# Shot noise of the time-integrated acid field

## The model and the result

Consider a model chemically amplified resist in which a uniform exposure leaves point acids at independent random positions $\mathbf r_j$, with mean number density $n$. The resist is three-dimensional and unbounded. The post-exposure bake lasts a time $t$, during which acid is neither lost nor created. With a constant diffusion coefficient $D$, the acid concentration $h(\mathbf r,s)$ at the running time $s$ obeys

$$\frac{\partial h}{\partial s}=D\nabla^2h,\qquad h(\mathbf r,0)=\sum_j\delta(\mathbf r-\mathbf r_j).\tag{1}$$

The starting positions are random. Once they are drawn, the concentration evolves deterministically.

Let the protected fraction $M$ of the polymer start at 1 and fall by a first-order reaction, $\partial M/\partial s=-\kappa hM$, with a rate constant $\kappa$. Integration over the bake gives

$$-\ln M(\mathbf r,t)=\kappa t\,\bar h(\mathbf r),\qquad \bar h(\mathbf r)=\frac1t\int_0^t h(\mathbf r,s)\,ds.\tag{2}$$

Deprotection is therefore set by the time-averaged field $\bar h$, and $-\ln M$ has the same relative variance as $\bar h$, whatever the value of $\kappa$.

Angle brackets denote an average over the starting positions. The relative variance of a field is its variance at one point divided by the square of its mean. We write $\rho_{\rm avg}^2$ for the relative variance of $\bar h$, and $\rho_{\rm fin}^2$ for that of the final field $h(\mathbf r,t)$. The results to be derived are

$$\rho_{\rm avg}^2=\frac{4(2-\sqrt2)}{n\,(4\pi Dt)^{3/2}},\qquad \rho_{\rm fin}^2=\frac{1}{n\,(8\pi Dt)^{3/2}}.\tag{3}$$

Their ratio is

$$\frac{\rho_{\rm avg}^2}{\rho_{\rm fin}^2}=4(2-\sqrt2)\,2^{3/2}=16(\sqrt2-1),\tag{4}$$

which equals 6.63 and is independent of $n$, $D$ and $t$. The first route to these results adds up the contributions of individual acids in real space. The second follows the decay of spatial Fourier modes.

## Route 1: adding up acids in real space

### Step 1. The variance of a sum over random points

Divide space into small cells of volume $\Delta V$, centred at $\mathbf r_i$. Take the numbers $N_i$ of acids that start in the cells to be independent Poisson variables, so that

$$\langle N_i\rangle=\operatorname{Var}N_i=n\,\Delta V.$$

Suppose that each acid adds $w(\mathbf r-\mathbf r_i)$ to a field $X$ at the observation point $\mathbf r$. Then $X=\sum_iN_i\,w(\mathbf r-\mathbf r_i)$. The means of the terms add. Because the counts are independent, the variances add too, each weighted by $w^2$. For small cells the sums become integrals:

$$\langle X\rangle=n\int w\,d^3r,\qquad \operatorname{Var}X=n\int w^2\,d^3r.$$

This is Campbell's theorem, which holds when both $w$ and $w^2$ are integrable. For a weight whose integral is 1, the mean is $n$ and the relative variance is

$$\rho^2=\frac1n\int w^2\,d^3r.\tag{5}$$

It remains to find the weight that belongs to each field and to integrate its square.

### Step 2. The weight of one acid

Equation (1) is linear, so each acid spreads independently of the others. At a distance $r$ from its starting point it contributes the Gaussian

$$G(r,s)=\frac{1}{(4\pi Ds)^{3/2}}\exp\left(-\frac{r^2}{4Ds}\right),$$

whose integral over space is 1 at every time. The weight for the final field is $G(r,t)$. The weight for the time-averaged field is

$$K(r)=\frac1t\int_0^tG(r,s)\,ds,$$

which also integrates to 1, being an average of normalised functions.

Define the diffusion length as $\ell=2\sqrt{Dt}$ and substitute $u=r/(2\sqrt{Ds})$. Then

$$(4\pi Ds)^{-3/2}=\frac{u^3}{\pi^{3/2}r^3},\qquad ds=-\frac{r^2}{2Du^3}\,du,$$

and $u$ runs from infinity down to $r/\ell$. The powers of $u$ cancel:

$$K(r)=\frac{1}{2\pi^{3/2}Dt\,r}\int_{r/\ell}^\infty e^{-u^2}du=\frac{\operatorname{erfc}(r/\ell)}{\pi\ell^2r}.\tag{6}$$

Here $\operatorname{erfc}x=(2/\sqrt\pi)\int_x^\infty e^{-u^2}du$ is the complementary error function. The final weight $G(r,t)$ is finite at the origin, whereas $K$ rises as $1/r$. That peak records the early part of the bake, when the acid was still concentrated near its starting point.

### Step 3. The integral of the squared weight

The volume element $4\pi r^2dr$ cancels the factor $1/r^2$ in $K^2$, so the integral converges. With $u=r/\ell$,

$$\int K^2\,d^3r=\frac{4}{\pi\ell^3}\,A,\qquad A=\int_0^\infty\operatorname{erfc}^2u\,du.\tag{7}$$

The derivative of $\operatorname{erfc}u$ is $-(2/\sqrt\pi)e^{-u^2}$. Integrate by parts, noting that $u\operatorname{erfc}^2u$ vanishes at both limits:

$$A=\frac{4}{\sqrt\pi}\int_0^\infty u\,e^{-u^2}\operatorname{erfc}u\,du.$$

Integrate by parts again, using $-\tfrac12e^{-u^2}$ as the antiderivative of $ue^{-u^2}$:

$$A=\frac{4}{\sqrt\pi}\left(\frac12-\frac{1}{\sqrt\pi}\int_0^\infty e^{-2u^2}du\right)=\frac{4}{\sqrt\pi}\left(\frac12-\frac{1}{2\sqrt2}\right)=\frac{2-\sqrt2}{\sqrt\pi}.$$

Insert this in (7) and then in (5). Since $\pi^{3/2}\ell^3=(4\pi Dt)^{3/2}$,

$$\rho_{\rm avg}^2=\frac{4(2-\sqrt2)}{n\,\pi^{3/2}\ell^3}=\frac{4(2-\sqrt2)}{n\,(4\pi Dt)^{3/2}}.$$

### Step 4. The final field

For $w=G(r,t)$, the integral in (5) is a product of three Gaussian integrals, one for each axis:

$$\rho_{\rm fin}^2=\frac{1}{n\,(4\pi Dt)^3}\int e^{-r^2/(2Dt)}\,d^3r=\frac{(2\pi Dt)^{3/2}}{n\,(4\pi Dt)^3}=\frac{1}{n\,(8\pi Dt)^{3/2}}.$$

This establishes both parts of (3).

## Route 2: filtering the noise spectrum

### Step 1. The spectrum before the bake

Start afresh with a cube of side $L$ and volume $V=L^3$, with periodic boundaries. Place a fixed number $N=nV$ of acids in it, independently and uniformly. Expand the concentration in a Fourier series:

$$h(\mathbf r,s)=\sum_{\mathbf k}c_{\mathbf k}(s)\,e^{i\mathbf k\cdot\mathbf r},\qquad c_{\mathbf k}(0)=\frac1V\sum_{j=1}^Ne^{-i\mathbf k\cdot\mathbf r_j}.$$

Each component of $\mathbf k$ is an integer multiple of $2\pi/L$. The coefficient with $\mathbf k=0$ equals $n$ and does not fluctuate. Every other coefficient has zero mean, because its phase factors average to zero over the cube.

For nonzero $\mathbf k$ and $\mathbf k'$, the product $c_{\mathbf k}c_{\mathbf k'}^*$ is a double sum over acids. A term involving two different acids factorises into two zero averages. Each of the $N$ terms involving the same acid twice averages to 1 if $\mathbf k=\mathbf k'$ and to zero otherwise. Hence

$$\langle c_{\mathbf k}(0)\,c_{\mathbf k'}^*(0)\rangle=\frac{N}{V^2}\,\delta_{\mathbf k\mathbf k'}=\frac nV\,\delta_{\mathbf k\mathbf k'}.\tag{8}$$

The initial noise is white: the modes are uncorrelated and carry equal power.

### Step 2. The bake as a filter

Substituting the series in (1) gives $dc_{\mathbf k}/ds=-Dk^2c_{\mathbf k}$, so each mode decays as $e^{-Dk^2s}$. Define the dimensionless wavenumber $q=k\sqrt{Dt}$. The final field and the time-averaged field follow from the initial one by multiplying each mode by a transfer function:

$$H_{\rm fin}=e^{-q^2},\qquad H_{\rm avg}=\frac1t\int_0^te^{-Dk^2s}\,ds=\frac{1-e^{-q^2}}{q^2}.\tag{9}$$

Both tend to 1 as $q\to0$, and both fields have the mean $n$. For every $q>0$,

$$\frac{H_{\rm avg}}{H_{\rm fin}}=\frac{e^{q^2}-1}{q^2}>1,$$

because $e^x>1+x$ for positive $x$. Every noise mode thus survives more strongly in the time average than in the final field. At large $q$ the final filter falls as a Gaussian, while the averaging filter falls as $1/q^2$.

### Step 3. The sum over modes

By (8), the cross terms between different modes vanish. The variance of a filtered field is then $(n/V)\sum_{\mathbf k\ne0}H^2$.

Let $L$ grow without limit at fixed $n$. There are $V/(2\pi)^3$ modes per unit volume of $\mathbf k$ space. Both squared filters are bounded and fall at least as fast as $k^{-4}$, so the sum tends to a convergent integral. Dividing by $n^2$ gives

$$\rho^2=\frac1n\int\frac{d^3k}{(2\pi)^3}\,H^2=\frac{1}{2\pi^2n\,(Dt)^{3/2}}\int_0^\infty q^2H^2\,dq.\tag{10}$$

### Step 4. The two integrals

For $\beta>\alpha\ge0$, write $(e^{-\alpha q^2}-e^{-\beta q^2})/q^2$ as $\int_\alpha^\beta e^{-xq^2}dx$. The integrand is positive, so the integration over $q$ may be done first:

$$\int_0^\infty\frac{e^{-\alpha q^2}-e^{-\beta q^2}}{q^2}\,dq=\int_\alpha^\beta\frac{\sqrt\pi}{2\sqrt x}\,dx=\sqrt\pi\left(\sqrt\beta-\sqrt\alpha\right).\tag{11}$$

The numerator of $q^2H_{\rm avg}^2$ splits into two differences of this kind:

$$(1-e^{-q^2})^2=(1-e^{-q^2})-(e^{-q^2}-e^{-2q^2}).$$

Applying (11) to each gives

$$\int_0^\infty q^2H_{\rm avg}^2\,dq=\sqrt\pi\left[1-(\sqrt2-1)\right]=\sqrt\pi\,(2-\sqrt2).$$

For the final field the integral is a Gaussian moment:

$$\int_0^\infty q^2e^{-2q^2}dq=\frac{\sqrt\pi}{8\sqrt2}.$$

Equation (10) now yields

$$\rho_{\rm avg}^2=\frac{2-\sqrt2}{2n\,(\pi Dt)^{3/2}},\qquad \rho_{\rm fin}^2=\frac{1}{16\sqrt2\,n\,(\pi Dt)^{3/2}}.$$

Since $4^{3/2}=8$ and $8^{3/2}=16\sqrt2$, these are again the two results in (3).

The plot below shows the integrand $q^2H^2$ of (10) for both fields; as functions of $q$, the curves do not depend on $n$, $D$ or $t$. They rise together at small $q$, but the final field has almost no noise left beyond $q=2$, whereas the time average peaks higher and keeps a tail that falls only as $1/q^2$. The areas under the curves, taken over all $q$, stand in the ratio 6.63 of (4).

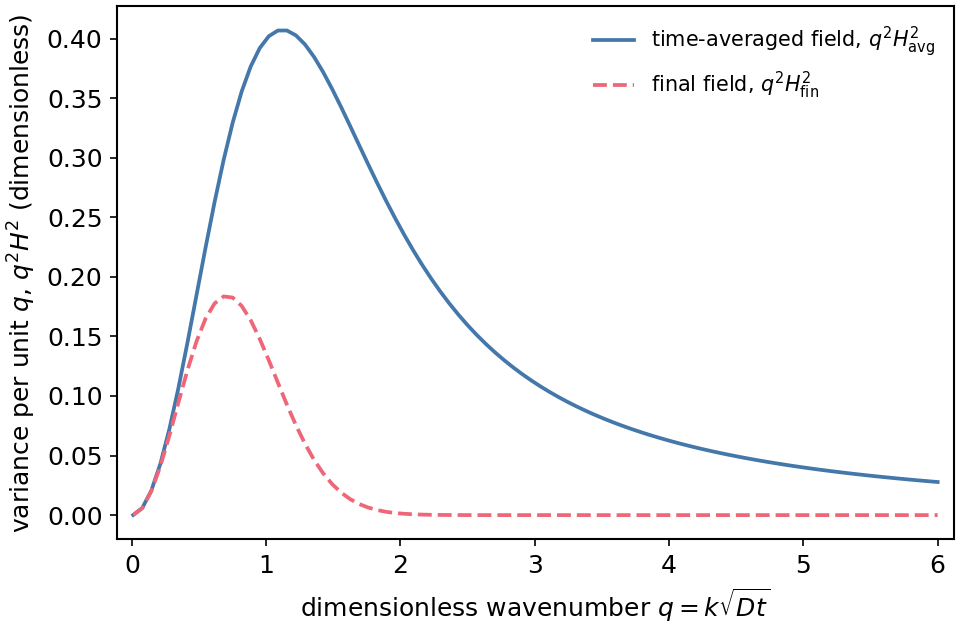

## Numbers for a model KrF resist

Take a model KrF resist with an assumed diffusion coefficient of 5 nm²/s and an assumed acid density of 0.02 nm⁻³, baked for 90 s. The values below belong to this model. Its diffusion length is $\ell$ = 42.4 nm.

A Poisson count has a relative variance equal to the reciprocal of its mean. Each result can therefore be written as $\rho^2=1/(nV_{\rm eff})$, where $V_{\rm eff}$ is the volume in which a plain count of acids would be equally noisy.

| Quantity | Time-averaged field | Final field |
|---|---|---|
| Effective volume $V_{\rm eff}$ (nm³) | 1.81 × 10⁵ | 1.20 × 10⁶ |
| Effective count $nV_{\rm eff}$ | 3630 | 2.41 × 10⁴ |
| Relative variance $\rho^2$ | 2.76 × 10⁻⁴ | 4.16 × 10⁻⁵ |
| Relative standard deviation $\rho$ (%) | 1.66 | 0.645 |

Using the final field in place of the time average would understate the relative standard deviation of $-\ln M$ by a factor of 2.57. To reach a target of $\rho$ = 1 %, the density must be $n=1/(\rho^2V_{\rm eff})$. This is 0.0551 nm⁻³ for the time-averaged field, whereas the final field would suggest 0.00831 nm⁻³.

Route 1 also shows where the noise comes from. Acids starting in a shell at the distance $r=u\ell$ contribute variance in proportion to $\operatorname{erfc}^2u\,du$ for the time average, and to $u^2e^{-2u^2}du$ for the final field. Integrating these distributions to their midpoints shows that half the variance of $\bar h$ comes from acids starting within 8.97 nm of the observation point. For the final field that radius is larger, 32.6 nm.

## What each route assumes

### Premises common to both

Both routes use (1): linear diffusion in three dimensions, constant $D$, point sources, and no loss of acid by quenching or evaporation. Both take a uniform mean density and give equal weight to all instants of the bake. The first-order rate law enters when the result is read as the noise of $-\ln M$, and plays no part in deriving (3).

Both also place all the randomness in the starting positions. The Gaussian $G$ is the probability density for the position of a Brownian particle, so $h$ is the concentration averaged over Brownian paths with the starting points held fixed. Equation (3) gives the variance of this path-averaged field from one exposure to the next.

### Premises of Route 1

Route 1 takes unbounded space from the start, through its use of $G$. Of the Poisson distribution it uses two properties: counts in separate cells are uncorrelated, and their variance equals their mean. It requires neither a large effective count nor a Gaussian distribution of $\bar h$.

These properties can be traced to the exposure. Let the absorbed photons form a Poisson process with a mean of $\lambda$ per cell. Let each independently release a random number $m$ of acids at its absorption point. The acid count in a cell has the mean $\lambda\langle m\rangle$, and the law of total variance gives

$$\operatorname{Var}N_i=\lambda\langle m\rangle^2+\lambda\operatorname{Var}m=\lambda\langle m^2\rangle.$$

The first term is photon shot noise and the second is chemical shot noise. At a given $n$, both variances in (3) are multiplied by $\langle m^2\rangle/\langle m\rangle$, which leaves the ratio (4) unchanged. If each photon releases either one acid or none, then $m^2=m$ and the factor is 1. In that case (3) already contains both kinds of shot noise.

### Premises of Route 2

Route 2 assumes a fixed number of independently placed acids, periodic boundaries and the limit of a large cube. It uses neither Poisson counts nor the Gaussian $G$. Letting $N$ fluctuate as a Poisson variable would give the $\mathbf k=0$ mode a variance $n/V$ and add $1/(nV)$ to $\rho^2$. That term vanishes in the limit, which is why the two statistical descriptions agree.

The premise of point sources enters through (8), as a spectrum that stays flat at all wavenumbers. To see its weight, let each acid start as a Gaussian cloud with a standard deviation $a$ along each axis. Each mode is multiplied by $e^{-k^2a^2/2}$, so the integrand of (10) gains a factor $e^{-\varepsilon q^2}$, with $\varepsilon=a^2/(Dt)$. All exponents in Step 4 of Route 2 shift by $\varepsilon$, and the same integrals give

$$\rho_{\rm avg}^2=\frac{4\left(2\sqrt{1+\varepsilon}-\sqrt\varepsilon-\sqrt{2+\varepsilon}\right)}{n\,(4\pi Dt)^{3/2}},\qquad \rho_{\rm fin}^2=\frac{(1+\varepsilon/2)^{-3/2}}{n\,(8\pi Dt)^{3/2}}.\tag{12}$$

For an assumed $a$ = 2 nm in the model resist, the variance of the time average falls by 15.1 % and that of the final field by 0.663 %, so their ratio becomes 5.66. The time average is the more sensitive because its leading change is of order $\sqrt\varepsilon$, while that of the final field is of order $\varepsilon$. As $a/\sqrt{Dt}\to0$, equation (12) reduces to (3) and the ratio returns to $16(\sqrt2-1)$.